## Why half the permeation energy?

**Student:** HF must dissolve in GaF₃ and diffuse through it. That costs $E_D+H_s$. Why would the etch per cycle show half?

**Lecturer:** The growing film is its own barrier. Take Ga₂O₃ + 6HF → 2GaF₃ + 3H₂O, with unhindered water escape. HF dissolves to a concentration $Sp$ at pressure $p$, has a stationary profile across thickness $x$ with diffusivity $D$, and reacts at the oxide with flux $kc_i$, where $c_i$ is its concentration there. Equating $D(Sp-c_i)/x$ and $kc_i$ gives

$$\frac{dx}{dt}=\frac{K}{x+\ell},\qquad K=\frac{vDSp}{3},\qquad \ell=\frac Dk,$$

where $v$ is the fluoride volume per Ga. Removal takes all the fluoride and no oxide, so every HF step starts at $x=0$. The etch per cycle is $h=rx$, with $r$ the oxide-to-fluoride volume ratio per Ga.

**Student:** I asked about diffusion. Why add a reaction?

**Lecturer:** It sets the crossover. $K$ is a length squared per time and $\ell$ a length, so $x/\ell$ depends on $Kt/\ell^2$ alone. Integration gives $x^2/2+\ell x=Kt$, hence

$$\frac x\ell=\sqrt{1+\tau}-1,\qquad \tau=\frac{2Kt}{\ell^2}=\frac{2vSpk^2t}{3D}.$$

- Small $\tau$: $x\simeq (vSpkt/3)(1-\tau/4)$, reaction-limited.
- Large $\tau$: $x\simeq\sqrt{2Kt}\,(1-\tau^{-1/2})$, diffusion-limited.

The leading terms meet at $\tau=4$. That defines the crossover.

**Student:** And the energy?

**Lecturer:** Let $D$, $S$ and $k$ vary as $e^{-E/k_BT}$ with energies $E_D$, $H_s$ and $E_k$; $H_s>0$ means endothermic dissolution. Prefactors, $v$ and $r$ are constant. At fixed $t$ and $p$,

$$E_{app}=-\frac{d\ln h}{d(1/k_BT)}=\frac{E_D+H_s}{2}+\frac{\Delta}{2\sqrt{1+\tau}},\quad \Delta=2E_k+H_s-E_D.$$

For large $\tau$ the correction to half the permeation energy is $\Delta/(2\sqrt\tau)$. For small $\tau$, $E_{app}\simeq E_k+H_s-\tau\Delta/4$.

**Student:** Which limit does GaF₃ on Ga₂O₃ reach?

**Lecturer:** I can answer for a model stack. Take 550 K, 100 Pa and 10 s. Assumed at that temperature are $D=$ 3 × 10⁻¹² cm²/s, $S=$ 10¹⁷ cm⁻³ Pa⁻¹ and $k=$ 3 × 10⁻⁴ cm/s. Also assumed are $v=$ 0.05 nm³, $r=$ 0.5, $E_D=$ 0.9 eV, $H_s=$ −0.3 eV and $E_k=$ 0.8 eV.

Then $\tau=$ 100 and $h=$ 0.452 nm. $E_{app}$ is 0.320 eV, against a diffusion limit of 0.300 eV.

**Student:** So what would spoil the half?

**Lecturer:** Vary one parameter at a time:

| Parameter | Power of $x$, small $\tau$ | Power of $x$, large $\tau$ | Crossover | Reaction-limited side |
|---|---|---|---|---|
| $t$ | 1 | 1/2 | 0.400 s | below |
| $p$ | 1 | 1/2 | 4 Pa | below |
| $vS$ | 1 | 1/2 | 2.00 × 10⁻⁷ Pa⁻¹ | below |
| $k$ | 1 | 0 | 6.00 × 10⁻⁵ cm/s | below |
| $D$ | 0 | 1/2 | 7.50 × 10⁻¹¹ cm²/s | above |

**Student:** Surely heating also favours the reaction limit, since $D$ rises?

**Lecturer:** The sign of $\Delta$ decides, because $\tau\propto e^{-\Delta/k_BT}$. Here $\Delta=$ 0.400 eV is positive, so heating raises $\tau$. With $\tau_0$ the value at $T_0=$ 550 K, the crossover temperature follows from

$$\frac1{T_c}=\frac1{T_0}+\frac{k_B}{\Delta}\ln\frac{\tau_0}{4},$$

which gives $T_c=$ 398 K. Cooling far below $T_c$ takes the model's apparent energy towards $E_k+H_s=$ 0.500 eV; heating from $T_c$ to $T_0$ brings it closer to $(E_D+H_s)/2$.

$E_{app}$ of the model stack is plotted here against temperature, with $p=$ 100 Pa and $t=$ 10 s held fixed. It falls smoothly from near $E_k+H_s$ on the cold side towards $(E_D+H_s)/2$ on the hot side. At $T_c$ it is 0.389 eV, still between the two limits.

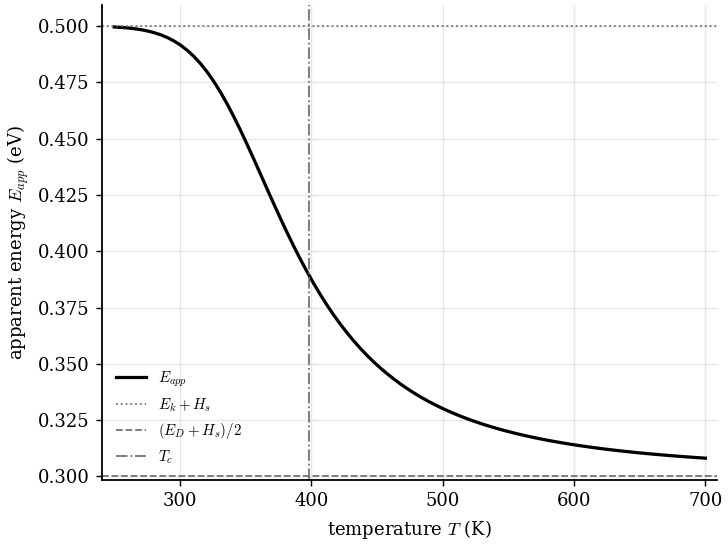

